\section*{How gates and junction size move the flux-qubit splitting}

\subsection*{Model}

A loop without inductance is biased at half a flux quantum. From a grounded node it runs through junction 1, island $A$, junction 2, island $B$ and junction 3. Junctions 1 and 3 have Josephson energy $E_J$ and capacitance $C$; junction 2 has $\alpha E_J$ and $\alpha C$. Gates, whose capacitances we omit, set static offset charges $q_k=2e\,n_k$ ($k=A,B$). With $E_C=e^2/2C$, island phases $\varphi_k$, and $x_k=-i\partial/\partial\varphi_k-n_k$ acting on $2\pi$-periodic wave functions,
\begin{equation}
\begin{split}
H={}&\frac{4E_C}{1+2\alpha}\left[(1+\alpha)(x_A^2+x_B^2)+2\alpha x_Ax_B\right]\\
&-E_J\left[\cos\varphi_A+\cos\varphi_B-\alpha\cos(\varphi_A-\varphi_B)\right].
\end{split}
\label{eq:H}
\end{equation}
The two degenerate fluxoid states sit at $\varphi_A=-\varphi_B=\pm\varphi_*$, where $\cos\varphi_*=1/(2\alpha)$. We assume the model values $E_J/E_C=30$ and $E_C/h=5$~GHz.

\subsection*{Question}

At $\alpha=1$ and zero offsets the splitting of the two lowest levels is $\Delta_0$. How does the splitting $\Delta$ respond if
\begin{itemize}
\item[(a)] $q_A$ becomes $e$;
\item[(b)] both offsets become $2e/3$;
\item[(c)] each offset is independently $0$ or $e$ with equal probability;
\item[(d)] $\alpha$ drops to $0.98$;
\item[(e)] $\alpha$ drops equally with the offsets of (b)?
\end{itemize}

\subsection*{Reasoning}

Take $E_J\gg E_C$, one state per well, and single phase slips with amplitude $t_j>0$ through junction $j$. Starting from $(\varphi_A,\varphi_B)=(-\varphi_*,\varphi_*)$, slips 1, 2 and 3 end at $(\varphi_*-2\pi,-\varphi_*)$, $(\varphi_*,-\varphi_*)$ and $(\varphi_*,2\pi-\varphi_*)$. These points are the same state, so the amplitudes add. The offsets contribute $\hbar(n_A\dot\varphi_A+n_B\dot\varphi_B)$ to the Lagrangian, giving each path an Aharonov--Casher phase. Up to a common phase,
\begin{equation}
t_{\rm tot}=\sum_j t_j\,e^{2\pi iQ_j/2e},\qquad \Delta=2|t_{\rm tot}|,
\label{eq:sum}
\end{equation}
with cumulative charges $Q_1=0$, $Q_2=q_A$, $Q_3=q_A+q_B$. At $\alpha=1$ symmetry gives $t_j=t$. Zero offsets align the three terms, so $\Delta_0=6t$ and gating cannot raise the splitting.

\textbf{(a)} Two equal junctions enclosing charge $q$ would alone give $\Delta=4t|\cos(\pi q/2e)|$. At $q_A=e$ slips 1 and 2 therefore cancel, leaving $\Delta=\Delta_0/3$.

\textbf{(b)} Three equal terms spaced by $2\pi/3$ cancel: $\Delta=0$.

\textbf{(c)} The cross terms of $|t_{\rm tot}|^2$ average to zero, so $N$ equal terms have rms amplitude $\sqrt N\,t$. With $N=3$, the rms splitting is $\Delta_0/\sqrt3$.

\textbf{(d), (e)} Write $t_j\propto e^{-S_j}$, hold the prefactor fixed, and linearize the tunnelling actions $S_j$ in $\alpha$. Slip 2 follows the symmetry line $\varphi_A=-\varphi_B=\varphi$, with mass $m=\hbar^2(1+2\alpha)/(4E_C)$ and potential $V=2\alpha E_J(\cos\varphi-\cos\varphi_*)^2$ above the minima:
\begin{equation}
S_2=\frac1\hbar\int_{-\varphi_*}^{\varphi_*}\sqrt{2mV}\,d\varphi
=\sqrt{\alpha(1+2\alpha)\frac{E_J}{E_C}}\left(2\sin\varphi_*-\frac{\varphi_*}{\alpha}\right).
\end{equation}
Multiplying all Josephson energies and capacitances by one factor multiplies each action by that factor. Euler's theorem and the equivalence of the junctions at $\alpha=1$ then give $S_2'+2S_1'=S_2$, where primes denote $\alpha$-derivatives there. From $S_2=6.50$ and $S_2'=15.3$ follows $S_1'=S_3'=-4.43$.

Lowering $\alpha$ thus strengthens slip 2 and weakens the others. The aligned sum in (d) grows, because $\sum_jS_j'>0$, and the cancellation in (e) is lifted:
\begin{equation}
t_j=t\,e^{S_j'(1-\alpha)},\qquad
\Delta_{\rm d}=2(t_2+2t_1),\qquad
\Delta_{\rm e}=2(t_2-t_1).
\label{eq:alpha}
\end{equation}

\subsection*{Calculation}

Diagonalizing Eq.~\eqref{eq:H} with Cooper-pair numbers from $-6$ to $6$ on each island gives $\Delta_0/h=548$~MHz, hence $t/h=91.3$~MHz. The table compares $\Delta/\Delta_0$ from Eqs.~\eqref{eq:sum} and \eqref{eq:alpha} with the diagonalization.

One gate alone lowers the splitting only to $\Delta_0/3$, whereas equal offsets $q$ on both islands close it at $q/2e=1/3$ and $2/3$ when $\alpha=1$. At $\alpha=0.98$ the first zero moves to $q/2e=0.38$, which is why the splitting reopens in (e). The curves follow from Eqs.~\eqref{eq:sum} and \eqref{eq:alpha} at $E_J/E_C=30$, and the points are the diagonalized values for (a), (b), (d) and (e).

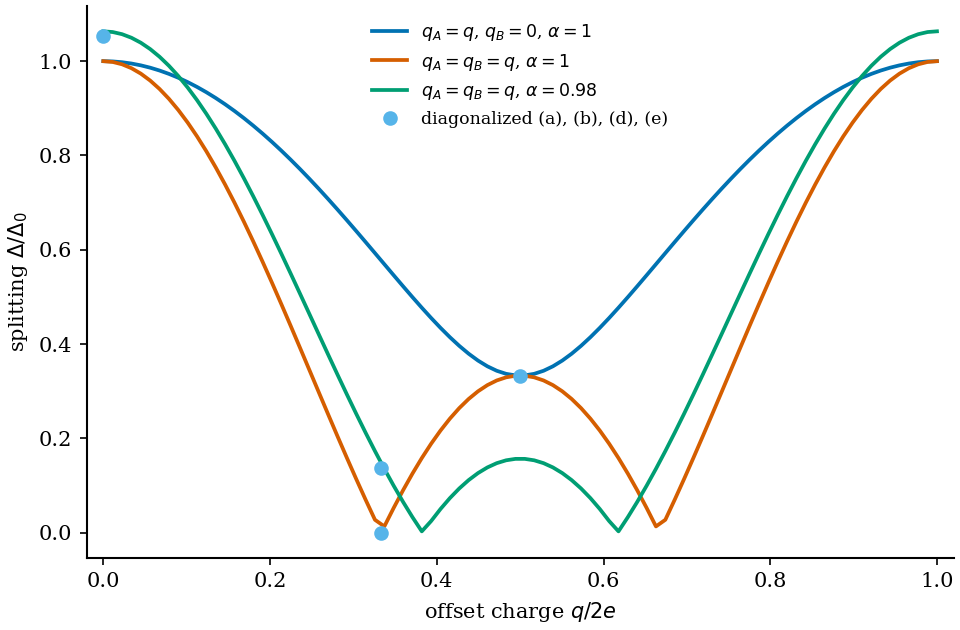

\begin{center}
\begin{tabular}{llcc}
Change & Response & Predicted & Diagonalized\\
\hline
(a) & falls & 0.333 & 0.333\\
(b) & closes & 0 & 0\\
(c) & falls (rms) & 0.577 & 0.577\\
(d) & rises & 1.063 & 1.054\\
(e) & reopens & 0.148 & 0.138
\end{tabular}
\end{center}